# Maximum stable gain from lossless feedback

A two-port with Mason's unilateral gain $1<U<\infty$ is placed in a linear, lossless, reciprocal embedding. Over all embeddings that leave it unconditionally stable, the conjugate-matched power gain $G$ has the least upper bound

$$G_m=(\sqrt U+\sqrt{U-1})^2=2U-1+2\sqrt{U(U-1)} .$$

The bound is approached as the stability factor $K$ falls to 1.

**Conventions.** Phasors vary as $e^{j2\pi ft}$ at one frequency $f$, and port currents flow into the two-port. With $y_{ik}=g_{ik}+jb_{ik}$,

$$U=\frac{|y_{21}-y_{12}|^2}{4(g_{11}g_{22}-g_{12}g_{21})},\qquad K=\frac{2g_{11}g_{22}-\mathrm{Re}(y_{12}y_{21})}{|y_{12}y_{21}|}.$$

Strict unconditional stability means $K>1$ with $g_{11},g_{22}>0$; for $y_{12}=0$ the two conductance conditions suffice.

## Route 1: admittances and a feedback capacitor

### The bound

Mason's theorem states that $U$ is unchanged by the embedding. Let the $y_{ik}$ now describe the embedded device. If $y_{12}=0$, its matched gain is $|y_{21}|^2/(4g_{11}g_{22})=U<G_m$.

Otherwise set $A=y_{21}/y_{12}$. Since $2g_{12}g_{21}=\mathrm{Re}(y_{12}y_{21})+\mathrm{Re}(y_{12}^*y_{21})$, eliminating $g_{11}g_{22}$ in favour of $K$ gives

$$U=\frac{|A-1|^2}{2(K|A|-\mathrm{Re}A)}.$$

Rollett's matched gain for $K>1$ is $G=|A|(K-\sqrt{K^2-1})$. Hence $G<|A|$ and $K|A|=(|A|^2/G+G)/2$. Substitution gives

$$U=G\,\frac{|A-1|^2}{|A-G|^2}.$$

If $G\le1$, then $G<G_m$ at once. For $G>1$, write $\rho=|A|$ and $x=\mathrm{Re}A$. The ratio

$$\frac{|A-1|^2}{|A-G|^2}=\frac{\rho^2+1-2x}{\rho^2+G^2-2Gx}$$

has an $x$-derivative with the sign of $(G-1)(\rho^2-G)>0$. Its smallest value at fixed $\rho$ is therefore at $x=-\rho$, where it equals $[(\rho+1)/(\rho+G)]^2$. This grows with $\rho$, and $\rho>G$, so

$$\sqrt U>\sqrt G\,\frac{G+1}{2G}=\frac{G+1}{2\sqrt G}.$$

Thus $G-2\sqrt U\sqrt G+1<0$. The larger root of this quadratic in $\sqrt G$ gives $\sqrt G<\sqrt U+\sqrt{U-1}$, which is the bound.

### A circuit that approaches it

Unilateralise the device by Mason's lossless embedding and assume that the resulting port conductances $g_1,g_2$ are positive. Cancel the port susceptances with shunt reactances. A lossless line of characteristic conductance $g_2$ at the output shifts the phase of $y_{21}$ and leaves $y_{22}=g_2$. Choose its length so that $y_{21}=jm$ with $m>0$; then $m^2=4Ug_1g_2$.

Connect a capacitor of susceptance $b=\beta m$ between the input and output terminals, with a common ground, and cancel its contributions to $y_{11}$ and $y_{22}$ with shunt inductors. Now

$$y_{12}=-j\beta m,\qquad y_{21}=j(1-\beta)m,\qquad y_{12}y_{21}=\beta(1-\beta)m^2 .$$

For $0<\beta<1/2$ the stability factor is

$$K=\frac{1}{2U\beta(1-\beta)}-1 .$$

Define $q=\sqrt{1-4U\beta(1-\beta)}$. For $K>1$, $q$ is real and positive. Source and load conductances $g_S=qg_1$ and $g_L=qg_2$ match both ports, because the input conductance is

$$g_1-\frac{g_1g_2(1-q^2)}{g_2(1+q)}=qg_1,$$

and the output follows by exchanging the indices. The transducer gain is then

$$G=\frac{4g_Sg_L|y_{21}|^2}{|(g_1+g_S)(g_2+g_L)-y_{12}y_{21}|^2}=\frac{4U(1-\beta)^2}{(1+q)^2}.$$

At the stability edge $q\to0$ and $\beta\to\beta_e=(1-\sqrt{1-1/U})/2$. Therefore

$$G\to4U(1-\beta_e)^2=U\left(1+\sqrt{1-1/U}\right)^2=G_m .$$

Both terminating conductances tend to zero in this limit, so $G_m$ is approached from the stable side.

## Route 2: two conserved forms

### An invariant from losslessness and reciprocity

For two states $p,r$ of a two-port, with voltage and current vectors $v,i$, define

$$\mathcal R(p,r)=v_p^Ti_r-v_r^Ti_p,\qquad \mathcal H(p,r)=v_p^\dagger i_r+i_p^\dagger v_r .$$

Reciprocity makes the sum of the first form over all four ports of the embedding vanish. Losslessness does the same for the second. Current entering the device leaves the embedding, so both forms have equal values at the device ports and at the outer ports.

Take two independent states $p,r$, let $R=\mathcal R(p,r)$, and let $H$ be the matrix of $\mathcal H$ on these states. A change of basis $T$ multiplies $R$ by $\det T$ and $\det H$ by $|\det T|^2$. Hence $D=-|R|^2/\det H$ does not depend on the basis.

For unit voltages at the device ports, $R=y_{12}-y_{21}$ and $H=Y+Y^\dagger$. Expansion gives $\det H=4\det(\mathrm{Re}\,Y)-|y_{21}-y_{12}|^2$, so

$$D=\frac{U}{U-1},\qquad \det H<0 .$$

### The bound

Include the conjugate-matching networks in the embedding. With equal real reference resistances at the outer ports, $S_{11}=S_{22}=0$. Put $\sigma=|S_{21}|$ and $\tau=|S_{12}|$, so $G=\sigma^2$. In terms of incident waves $a$ and outgoing waves $b$,

$$\mathcal H(p,r)=2(a_p^\dagger a_r-b_p^\dagger b_r),\qquad \mathcal R(p,r)=2(b_p^Ta_r-a_p^Tb_r).$$

Unit incident waves at the two ports then give

$$D=\frac{|S_{21}-S_{12}|^2}{(\sigma^2-1)(1-\tau^2)} .$$

The input reflection coefficient is $S_{12}S_{21}\Gamma_L$ for a load reflection coefficient $\Gamma_L$. Strict stability for every $|\Gamma_L|\le1$ requires $\sigma\tau<1$. For $G>1$ this makes $\det H$ nonzero at the outer ports, so the two corresponding device states are independent and $D$ keeps its device value.

Use $|S_{21}-S_{12}|\le\sigma+\tau$. The resulting bound on $D$ grows with $\tau$, and $\tau<1/\sigma$, so

$$\frac{U}{U-1}\le\frac{(\sigma+\tau)^2}{(\sigma^2-1)(1-\tau^2)}<\left(\frac{G+1}{G-1}\right)^2 .$$

Taking the square root and solving for $G$,

$$G<\frac{\sqrt U+\sqrt{U-1}}{\sqrt U-\sqrt{U-1}}=G_m .$$

For $G\le1$ the bound holds because $G_m>1$.

### Gains arbitrarily close to the bound

Choose $U<G<G_m$, $S_{21}=\sigma$ and $S_{12}=-\tau$. As $\tau$ runs from 0 to $1/\sigma$, $D$ runs continuously from $G/(G-1)<U/(U-1)$ to $[(G+1)/(G-1)]^2>U/(U-1)$. Some $\tau$ between these ends gives the device's $D$.

It remains to connect the device to this target. Both have $\det H<0$, so bases exist in which both matrices $H$ are $\mathrm{diag}(1,-1)$. Equal $D$ gives equal $|R|$, and a phase factor on one basis state makes the two values of $R$ equal.

Write a state as $z=(v,ji)$, with voltages and currents in fixed units, and let $\Omega(z,z')=v^T(ji')-(ji)^Tv'$. Then $\mathcal R(p,r)=-j\Omega(z_p,z_r)$ and $\mathcal H(p,r)=-j\Omega(z_p^*,z_r)$. The matrix of $\Omega$ on the two basis states and their conjugates has determinant $(|R|^2-1)^2=1/(U-1)^2$, so these four vectors are independent.

Map the device's four vectors to the target's. The map is real and preserves $\Omega$, hence it preserves both forms for all port states. It defines a lossless four-port, for which zero incident waves imply zero outgoing waves. Its scattering matrix therefore exists, and is unitary and symmetric. The real and imaginary parts of such a matrix commute, so a real orthogonal matrix diagonalises both: ideal transformers and one-port reactances realise the embedding.

## Numbers for a CMOS gain cell

Consider a model of a 40 nm CMOS gain cell at 150 GHz with $U$ = 6. After unilateralisation its assumed port conductances are $g_1$ = 10 mS and $g_2$ = 5 mS. The bound is $G_m$ = 22.0, or 13.4 dB, against 7.8 dB for the unilateral cell.

The capacitor of Route 1 is $C=\beta m/(2\pi f)$. For a chosen $K$, the smaller root for $\beta$ is $\{1-\sqrt{1-2/[U(K+1)]}\}/2$.

| Operating point | $\beta$ | $C$ (fF) | $G$ |
|---|---|---|---|
| No feedback | – | – | 6 |
| $K$ = 1.1 | 0.0414 | 1.52 | 14.9 |
| Limit $K\to1$ | 0.0436 | 1.60 | 22.0 |

At $K$ = 1.1 the matched terminations are $g_S$ = 2.18 mS and $g_L$ = 1.09 mS. The capacitances and terminations belong to the assumed conductances; $G_m$ depends on $U$ alone.

The matched gain of the capacitor circuit rises from near the unilateral value towards $G_m$ as $K-1$ shrinks, and at $K$ = 1.1 it is still well below the bound. The gain is plotted against $K-1$ on a logarithmic axis, with $U$ = 6 held fixed and $\beta$ taken as the smaller root at each $K$.

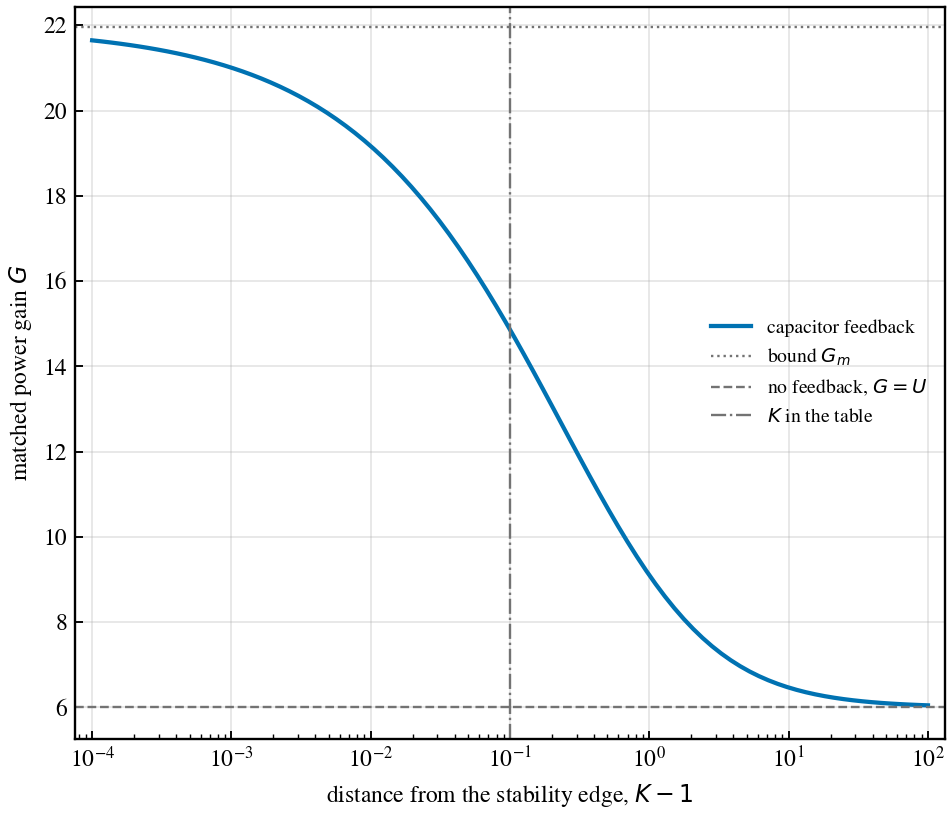

As $U\to\infty$, the difference $4U-G_m$ tends to 2, and therefore $G_m$ is asymptotically equal to $4U$.

## What each route assumes

Both routes assume a linear device at one frequency, $1<U<\infty$, lossless reciprocal embedding and strict unconditional stability.

- **Route 1** also takes Mason's invariance and unilateralisation theorems and Rollett's gain formula as known. Its circuit assumes positive port conductances after unilateralisation, and lossless reactances and line.
- **Route 2** derives its invariant from reciprocity and power conservation. Its existence proof allows ideal transformers and reactances of either sign, and needs no assumption about the unilateralised conductances.

The condition $K>1$ alone does not replace unconditional stability. For the matched two-port, $K=(1+\sigma^2\tau^2)/(2\sigma\tau)$ has the same value for $\sigma\tau$ and for $1/(\sigma\tau)$, while the stability condition selects $\sigma\tau<1$.